Abbe error of a stage interferometer: limits and scaling

SUMMARY

An interferometer beam that runs at a height offset h from the exposure plane turns a small stage pitch θ into a position error hθ, to first order in θ. Software can subtract this error if it knows h and measures θ. If it also corrects the term quadratic in θ, an overlay share e requires the offset to be known to within e/|θ|, less a reduction for the pitch-sensor error. This page derives both statements, their corrections and their crossovers, for a metrology stage calibrated with a two-dimensional grid plate.

GEOMETRY AND CONVENTIONS

x is the measuring direction, z points up, and the exposure plane is z = 0. The stage is rigid and carries a flat mirror that faces the interferometer. The beam strikes the mirror, passes through a cube corner, and strikes the mirror again. The optical path is unfolded and has a uniform refractive index. Motion stays in the x–z plane.

- V = (0, −h) is the vertex of the cube corner. At zero pitch, h is the depth of the mean height of the two passes below the exposure plane; it is negative if they run above.
- P = (X, 0) is the stage point being exposed or measured. It is held in the exposure plane.
- L is the distance from the mirror surface to P, measured along the mirror normal.
- s = X − L is the distance from V to the mirror along x at zero pitch.
- n = (cos θ, sin θ) is the mirror normal, pointing into the stage. This fixes the sign of θ.

THE FULL ERROR

A cube corner acts as a point inversion about V. An inversion placed between two reflections in the same mirror is an inversion about V′, the mirror image of V. If d is the perpendicular distance from V to the mirror, then V′ = V + 2d n. A plane wave sent along x returns along −x with a path of 2·(2d cos θ) = 4d cos θ. One quarter of this path is the reading, d cos θ.

From the geometry, d = n·(P − V) − L = X cos θ + h sin θ − L. The controller adds L to the reading and takes the sum as X. Its error E, estimated minus true position, is

E = h sin θ cos θ − (s + L) sin²θ + L(1 − cos θ).

DIMENSIONAL ANALYSIS

The variables are three lengths and one angle, so E/h = F(θ, s/h, L/h). Scaling all lengths by one factor scales E by the same factor. Dimensions do not fix the power of θ, but symmetry restricts it: turning the drawing upside down changes the signs of h and θ together and leaves E unchanged. Terms odd in θ must therefore be odd in h, and they vanish at h = 0.

SMALL AND LARGE PITCH

With q = s + L/2, expansion for |θ| ≪ 1 gives

E = hθ − qθ² − (2/3)hθ³ + O(θ⁴).

For 0 < |h| ≪ q there are two regimes:

- |θ| ≪ |h|/q: E ≈ hθ(1 − qθ/h). This is the Abbe regime.
- |h|/q ≪ |θ| ≪ 1: E ≈ −qθ²(1 − h/(qθ)).

The crossover is |θ| = |h|/q. If θ has the sign of h, the two terms cancel there. Halfway to it, at θ = h/(2q), the slope h − 2qθ vanishes and E reaches h²/(4q) in the second-order model.

OFFSET AND THE LENGTH q

At fixed pitch, the linear term dominates for |h| ≫ q|θ| and the quadratic term for |h| ≪ q|θ|. Setting h = 0 leaves E ≈ −qθ². In the opposite extreme, |h| ≫ q/|θ|, the cubic term is the leading correction and E ≈ hθ(1 − 2θ²/3). Cubic and quadratic terms are equal in size at |h| = 3q/(2|θ|).

The length q has its own crossover at s = L/2. For s ≪ L/2, q = (L/2)(1 + 2s/L) tends to L/2. For s ≫ L/2, q = s(1 + L/(2s)) tends to s.

WHAT REMAINS AFTER CORRECTION

Let the software use an offset h − a and a measured pitch θ − b, with |a| ≤ A and |b| ≤ B. All bounds here are worst-case bounds, to second order in θ and first order in a and b.

Linear correction. Subtracting (h − a)(θ − b) leaves aθ + hb − qθ². The signs of a and b can make all three terms add, so the share e is kept if

A ≤ A₁ = (e − |h|B)/|θ| − q|θ|.

This tolerance reaches zero at |θ| = √((e − |h|B)/q), provided e > |h|B.

Quadratic correction. If q is known, the software also adds back q(θ − b)². The residual becomes aθ + (h − 2qθ)b. For the worse sign of θ, the condition is

A ≤ A₂ = e/|θ| − (|h|/|θ| + 2q)B.

The simple rule A ≤ e/|θ| is the limit B → 0 of this second case. Its relative reduction is (|h| + 2q|θ|)B/e. At B = e/(|h| + 2q|θ|) the pitch sensor uses the whole share and h would have to be known exactly.

FINDING h WITH THE GRID PLATE

Bring one mark of the plate to the null of a fixed sensor at indicated pitches +φ and −φ, with φ > 0. Using the same mark at the same X removes its placement error from the difference. With perfect readings,

E(φ) − E(−φ) = h sin 2φ,

so the quadratic term cancels. Dividing the difference by sin 2φ gives h.

Now let each position reading err by at most u, and let the true pitches be φ + b₁ and −φ + b₂. For small φ, the pitch errors add [(h − 2qφ)b₁ − (h + 2qφ)b₂]/(2φ) to the result. Since |h − 2qφ| + |h + 2qφ| is twice the larger of |h| and 2qφ, the calibration error is bounded as follows:

- φ ≤ |h|/(2q): |a| ≤ (u + |h|B)/φ.
- φ ≥ |h|/(2q): |a| ≤ u/φ + 2qB.

A larger calibration pitch reduces the first bound as 1/φ. The second tends towards the floor 2qB. Marks along y give the y offset in the same way, with roll in place of pitch and the lengths of the y beam.

NUMBERS FOR A MODEL STAGE

All inputs are assumed: h = 1 mm, s = 0.35 m, L = 0.3 m, working pitch |θ| = 15 µrad, pitch-sensor bound B = 0.1 µrad, overlay share e = 0.5 nm, reading bound u = 0.5 nm and calibration pitch φ = 200 µrad. They give q = 0.500 m.

Before correction:
- Linear term |h||θ|: 15 nm
- Quadratic term qθ²: 0.113 nm
- Crossover pitch |h|/q: 2000 µrad
- Crossover offset q|θ|: 7.50 µm

Permitted error of the offset:
- Simple rule e/|θ|: 33.3 µm
- Quadratic correction, A₂: 26.6 µm
- Linear correction, A₁: 19.2 µm
- Pitch at which A₁ reaches zero: 28.3 µrad
- Pitch-sensor bound at which A₂ reaches zero: 0.493 µrad

Grid-plate calibration:
- Bound on |a| at the chosen φ: 3 µm
- Smallest φ that meets A₁: 31.3 µrad
- Crossover φ = |h|/(2q): 1000 µrad
- Floor 2qB: 0.100 µm

The working pitch lies below the crossover |h|/q, so the uncorrected error is in the Abbe regime. The calibration bound is smaller than A₁ and A₂, so this model stage keeps its overlay share with either correction.

The tolerance A₁ of the linear correction falls to zero at a working pitch of 28.3 µrad, whereas A₂ stays above the grid-plate calibration bound over the whole plotted range. The curves give the permitted offset error against |θ| for h = 1 mm, q = 0.500 m, B = 0.1 µrad and e = 0.5 nm; the horizontal line is the calibration bound for u = 0.5 nm and φ = 200 µrad.

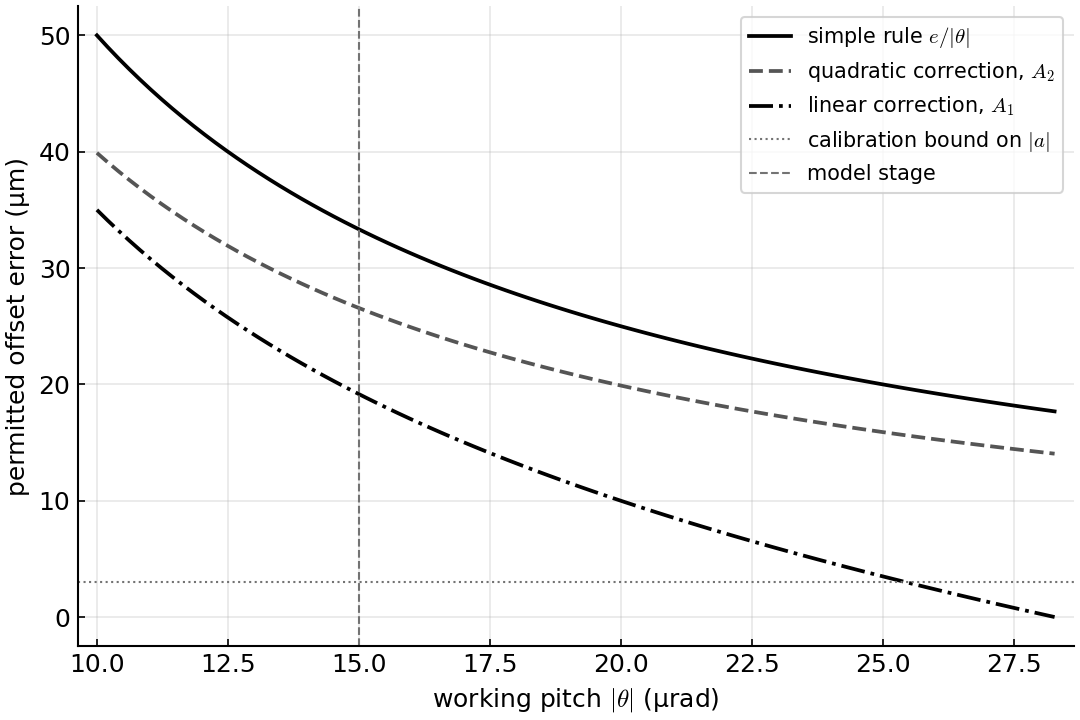

